# Saturation of a field-emission contact at low temperature

**The statement and its conventions.** The contact resistivity is the zero-bias quantity $\rho_c=(\partial J/\partial V)^{-1}_{V=0}$, where $J$ is the current density and $V$ the voltage between two reservoirs, the metal and the semiconductor. The carriers are independent holes of charge $q$ that cross the barrier elastically. Their energy $E$ is measured from the Fermi level and counted positive toward the top of the barrier, opposite to the electron energy. Their occupation is $f(E)=1/(1+e^{E/kT})$. The transmission probability $D(E)$ is taken to be independent of temperature, with $D_0=D(0)$. Define

$$c=\left.\frac{d\ln D}{dE}\right|_{E=0}>0,\qquad t=ckT .$$

The saturation law reads

$$\frac{\rho_c(T)}{\rho_c(0)}=\frac{\sin\pi t}{\pi t}=1-\frac{(\pi t)^2}{6}+O(t^4),\qquad 0<t<1. \tag{1}$$

It holds for an exponential transmission in the limit of an opaque barrier and a deep band edge, as (4) and (6) below show. The fractional drop is written $\delta(T)=1-\rho_c(T)/\rho_c(0)$.

**The smallest model has one mode.** Take a single spin-degenerate mode with no band edge, and let $\ln D$ be linear in energy. A probability cannot exceed one, so the exponential is capped:

$$D(E)=\begin{cases}D_0\,e^{cE}, & E<\Delta,\\ 1, & E\ge\Delta,\end{cases}\qquad \Delta=\frac1c\ln\frac1{D_0},\qquad 0<D_0<1. \tag{2}$$

The Landauer formula gives the conductance

$$G(T)=\frac{2q^2}{h}\int_{-\infty}^{\infty}D(E)\left(-\frac{\partial f}{\partial E}\right)dE ,$$

so that $G(0)=2q^2D_0/h$. Integrate by parts. The boundary terms vanish because $D\to0$ at the lower end and $f\to0$ at the upper end, and $dD/dE$ is $cD$ below the cap and zero above it. With $x=E/kT$ and $a=\Delta/kT$,

$$\frac{G(T)}{G(0)}=t\int_{-\infty}^{a}\frac{e^{tx}}{1+e^{x}}\,dx=\frac1{D_0}\,{}_2F_1\!\left(1,t;1+t;-e^{a}\right). \tag{3}$$

The last step uses $v=e^{x-a}$ and $D_0e^{ta}=1$, which turn the middle expression into $D_0^{-1}\,t\int_0^1v^{t-1}(1+e^av)^{-1}dv$, Euler's integral for the hypergeometric function. Equation (3) solves the model for every $t>0$. For one mode the resistance ratio $G(0)/G(T)$ takes the place of $\rho_c(T)/\rho_c(0)$.

**Where the sine comes from.** For $0<t<1$ the integral in (3) still converges when its upper limit is moved to infinity. The substitution $y=1/(1+e^x)$ makes it a beta function, and Euler's reflection formula gives

$$\int_{-\infty}^{\infty}\frac{e^{tx}}{1+e^x}\,dx=\int_0^1y^{-t}(1-y)^{t-1}dy=\Gamma(1-t)\,\Gamma(t)=\frac{\pi}{\sin\pi t}.$$

The added piece, $x>a$, has to be subtracted again. There $1/(1+e^x)=\sum_{n\ge1}(-1)^{n-1}e^{-nx}$, and integration term by term yields

$$\frac{G(T)}{G(0)}=\frac{\pi t}{\sin\pi t}-r,\qquad r=t\sum_{n=1}^{\infty}(-1)^{n-1}\frac{e^{-(n-t)a}}{n-t}. \tag{4}$$

The terms alternate in sign and fall in size, so the first one bounds the sum:

$$0<r<\frac{t}{1-t}\,e^{-(1-t)a}=\frac{t}{1-t}\,D_0^{(1-t)/t}.$$

At fixed $t<1$ the remainder vanishes as $D_0\to0$, and the resistance ratio becomes (1). At fixed $D_0$ it vanishes faster than any power of $T$ as $T\to0$. The one-mode model therefore has the same expansion in powers of $T$ as (1), to all orders, whatever the value of $D_0$.

**Why the resistance falls, and why there is no linear term.** In the limit $D_0\to0$ the ratio $G(T)/G(0)$ is the average of $e^{cE}$ with the weight $-\partial f/\partial E$. This weight is normalised and even in $E$, so the average equals that of $\cosh cE$, which exceeds one. The gain in transmission above the Fermi level outweighs the loss below it. The second moment of the weight is $\pi^2(kT)^2/3$, and the term $c^2E^2/2$ of the hyperbolic cosine then gives $(\pi t)^2/6$. The resistance thus reaches its zero-temperature value from below and with zero slope.

Since $\sin z>z-z^3/6$ for $z>0$, the drop given by (1) is smaller than $(\pi t)^2/6$. It stays below a chosen tolerance $\delta_*<1$ for all temperatures up to

$$T_*=\frac{\sqrt{6\delta_*}}{\pi ck}.$$

**What the condition $t<1$ means.** For the uncapped exponential the Landauer integrand is proportional to $e^{tx}/\cosh^2(x/2)$. Its logarithmic derivative is $t-\tanh(x/2)$, so it peaks at

$$E_{\rm peak}=kT\ln\frac{1+t}{1-t}.$$

For small $t$ the current flows at the Fermi level, within the thermal width of the weight. As $t\to1$ the peak runs off to infinite energy, and the cap decides the result. At $t=1$ the integral in (3) is elementary:

$$\frac{G(0)}{G(T)}=\frac{1}{\ln(1+1/D_0)}\qquad(t=1).$$

The resistance is finite for every $D_0>0$. The zero of (1) at $t=1$ belongs to the limit $D_0\to0$, and it is approached logarithmically.

**From one mode to a planar contact.** Let the holes occupy one isotropic parabolic band of mass $m$ whose edge lies at $E=-\mu$, with $\mu>0$ held fixed. Assume that the momentum parallel to the interface is conserved and that $D$ depends on the energy of the normal motion alone, which $E$ denotes from here on. There are $m/(2\pi\hbar^2)$ transverse modes per unit area and unit transverse energy $E_\perp$. Each contributes a Landauer conductance, and $\int_0^\infty[-f'(E+E_\perp)]\,dE_\perp=f(E)$. Hence

$$\frac1{\rho_c(T)}=K\int_{-\mu}^{\infty}D(E)f(E)\,dE,\qquad K=\frac{q^2m}{2\pi^2\hbar^3}. \tag{5}$$

Below the cap, the transmission (2) makes this integrand proportional to that of (3), which is why the same sine appears for one mode and for a plane. At zero temperature, $1/\rho_c(0)=KD_0(1-\eta)/c$ with $\eta=e^{-c\mu}$. For $0<t<1$, extend the exponential over the whole axis and correct both ends:

$$\frac{\rho_c(T)}{\rho_c(0)}=\frac{1-\eta}{\pi t/\sin\pi t-\eta+r'}, \tag{6}$$

$$r'=t\int_{-\infty}^{-\mu/kT}e^{tx}(1-f)\,dx-t\int_a^\infty\left(e^{tx}-e^{ta}\right)f\,dx .$$

The inequalities $1-f<e^{x}$ and $f<e^{-x}$ give

$$|r'|<\frac{t}{1+t}\,\eta\,e^{-\mu/kT}+\frac{t^2}{1-t}\,e^{-(1-t)a}.$$

Equation (6) becomes (1) when $\eta\to0$ and $D_0\to0$ at fixed $t$.

**Deep compared with what.** Cooling removes $r'$, but it leaves $\eta$, which contains no temperature. The expansion of (6) is

$$\delta=\frac{1}{1-\eta}\,\frac{(\pi t)^2}{6}+O(t^4).$$

A deep band edge therefore means $c\mu\gg1$, and the degeneracy condition $\mu\gg kT$ does not suffice. The reason can be read from (5). The zero-temperature conductance is collected from a range of normal energies of width $1/c$ below the Fermi level, and the band edge cuts off the fraction $\eta$ of it. The thermal increase comes from a range of width $kT$ around the Fermi level and keeps its size.

**Comparison with a general transmission.** Let $D$ be any bounded transmission that is smooth near the Fermi level. The Sommerfeld expansion of (5) is

$$\frac1{K\rho_c(T)}=I+\frac{\pi^2}{6}(kT)^2D'(0)+O(T^4),\qquad I=\int_{-\mu}^0D\,dE .$$

With $D'(0)=cD_0$ this gives

$$\delta=\Lambda\,\frac{(\pi t)^2}{6}+O(T^4),\qquad \Lambda=\frac{D_0}{cI}. \tag{7}$$

Saturation with a $T^2$ approach thus needs no exponential form. The coefficient in (1) requires $I=D_0/c$ in addition, a condition on the transmission below the Fermi level that the slope at that level does not fix. The model (2) has $\Lambda=1/(1-\eta)$, in agreement with (6). If $\ln D$ is concave between the band edge and the Fermi level, it lies below its tangent at $E=0$. Then $I\le D_0(1-\eta)/c$, and $\Lambda\ge1/(1-\eta)>1$.

**A barrier for PtSi on boron-doped silicon.** Take an acceptor density $N$ of 2 × 10²⁰ cm⁻³, assumed fully ionised, at 77 K. The model has one hole band with an assumed mass $m$ of 0.5 electron masses. The silicide enters through an assumed, pinned barrier height $\phi$ of 0.25 eV, measured from the Fermi level. The relative permittivity $\kappa$ is 11.7, a compiled room-temperature value for silicon (Ioffe Institute) that is assumed to hold at all temperatures used here. All the numbers that follow are results of this model.

The Fermi energy is given its zero-temperature value, $\mu=\hbar^2(3\pi^2N)^{2/3}/2m$, and the band bending is $B=\phi+\mu$. In the depletion approximation, without image force, the potential energy of a hole at depth $z$, measured from the bulk band edge, is

$$U(z)=B\left(1-\frac zW\right)^2,\qquad W=\sqrt{\frac{2\kappa\varepsilon_0B}{q^2N}},\qquad 0\le z\le W .$$

The transmission of this model is defined as the WKB expression $e^{-S(E)}$ for $E<\phi$ and as one above. Integration from the interface to the turning point $z_E$ gives

$$S(E)=\frac2\hbar\int_0^{z_E}\sqrt{2m(U-\mu-E)}\,dz=\frac{1}{E_{00}}\left[\sqrt{B(\phi-E)}-(\mu+E)\,\operatorname{arsinh}\sqrt{\frac{\phi-E}{\mu+E}}\right], \tag{8}$$

where $E_{00}=(q\hbar/2)\sqrt{N/(m\kappa\varepsilon_0)}$. On differentiation the algebraic terms cancel:

$$\frac{d\ln D}{dE}=\frac1{E_{00}}\operatorname{arsinh}\sqrt{\frac{\phi-E}{\mu+E}},\qquad c=\frac1{E_{00}}\operatorname{arsinh}\sqrt{\frac\phi\mu}.$$

The slope decreases with $E$, so $\ln D$ is concave and the inequality below (7) applies. The capped exponential (2) is matched to this barrier by giving it the same $c$ and the same $D_0=e^{-S(0)}$.

**The numbers.** The Fermi energy is 249 meV, the depletion width is 1.80 nm, and $E_{00}$ is 109 meV. The slope $c$ is then 8.13 eV⁻¹, the transmission $D_0$ is 0.293, and the cap $\Delta$ lies at 151 meV. The zero-temperature resistivity $1/(KI)$ is 4.63 × 10⁻⁹ Ω cm² for the barrier (8) and 3.95 × 10⁻⁹ Ω cm² for its exponential counterpart. The table gives $t$ and the drop $\delta$ at the working temperature and at one temperature on either side. Its last row is a numerical integration of (5).

| Quantity | 20 K | 77 K | 300 K |
|---|---|---|---|
| $t=ckT$ | 0.0140 | 0.0539 | 0.210 |
| Leading term $(\pi t)^2/6$, in % | 0.0323 | 0.478 | 7.26 |
| $\delta$ from the law (1), in % | 0.0323 | 0.478 | 7.10 |
| $\delta$ for one mode, (3), in % | 0.0323 | 0.478 | 6.88 |
| $\delta$ for the plane with exponential $D$, (6), in % | 0.0372 | 0.550 | 8.04 |
| $\delta$ for the plane with the barrier (8), in % | 0.0435 | 0.641 | 8.87 |

At 77 K the one-mode model reproduces (1), the bound on $r$ being 2.5 × 10⁻¹¹. At 300 K the remainder has grown to 0.0026, and the one-mode drop is smaller than that of (1). At $t=1$, where (1) vanishes, the one-mode resistance ratio would still be 0.67. For a tolerance of 1 %, the temperature $T_*$ is 111 K.

The plane departs from (1) even at the lowest temperature in the table. At 77 K the ratio $\mu/kT$ is 37.6 and the bound on $|r'|$ is 1.4 × 10⁻¹², but $c\mu$ is 2.03, so that $\eta$ is 0.132. The band edge multiplies the coefficient of $T^2$ by 1.15. The band edge and the curvature of $\ln D$ together multiply it by 1.35, the value of $\Lambda$ for the barrier (8). In all three versions of the model the resistance at 77 K lies within one percent of its zero-temperature value.

The comparison of the law (1) with the three versions of the model is drawn as the resistance ratio $1-\delta$ against temperature, with $c$ fixed at 8.13 eV⁻¹, $D_0$ at 0.293 and $\mu$ at 249 meV. On cooling, all four curves rise to one and flatten, and the curve of (1) stays within 1 % of that limit below the marked temperature $T_*$. The one-mode curve leaves (1) only at high temperature, where the cap matters, whereas the two curves for the plane lie below (1) throughout, with the larger coefficients of $T^2$ found above.

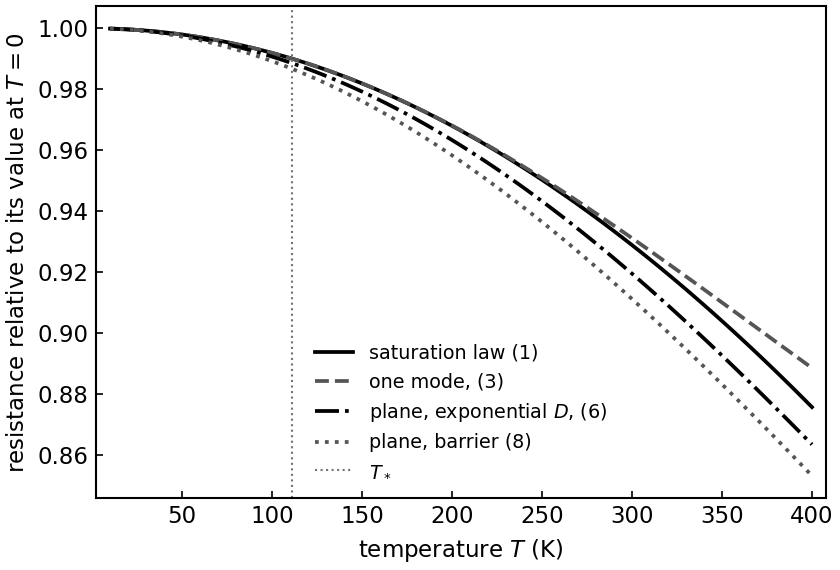

**Fixed Fermi energy or fixed hole density.** If the bulk hole density is held at $N$, the Sommerfeld expansion for a parabolic band shifts $\mu$ by $-\pi^2(kT)^2/(12\mu)$. This shift is of the same order in $T$ as the drop itself. At pinned $\phi$ it changes the band bending and with it the integral $I$, so the coefficient in (7) becomes

$$\Lambda_N=\Lambda-\frac{1}{2\mu c^2I}\,\frac{\partial I}{\partial\mu}.$$

Differentiating the lower limit of $I$ and the action (8) at fixed $E$ and $\phi$ gives

$$\frac{\partial I}{\partial\mu}=e^{-B/E_{00}}+\frac1{E_{00}}\int_{-\mu}^0D\left[\operatorname{arsinh}\sqrt{\frac{\phi-E}{\mu+E}}-\sqrt{\frac{\phi-E}{B}}\right]dE .$$

The bracket is positive because $\operatorname{arsinh}s>s/\sqrt{1+s^2}$ for $s>0$, so the shift reduces the drop. For the model contact $\Lambda_N$ is 1.24. The approach to saturation remains quadratic in $T$, and at 77 K the leading term $\Lambda_N(\pi t)^2/6$ is 0.593 %, against 0.478 % for the leading term of (1).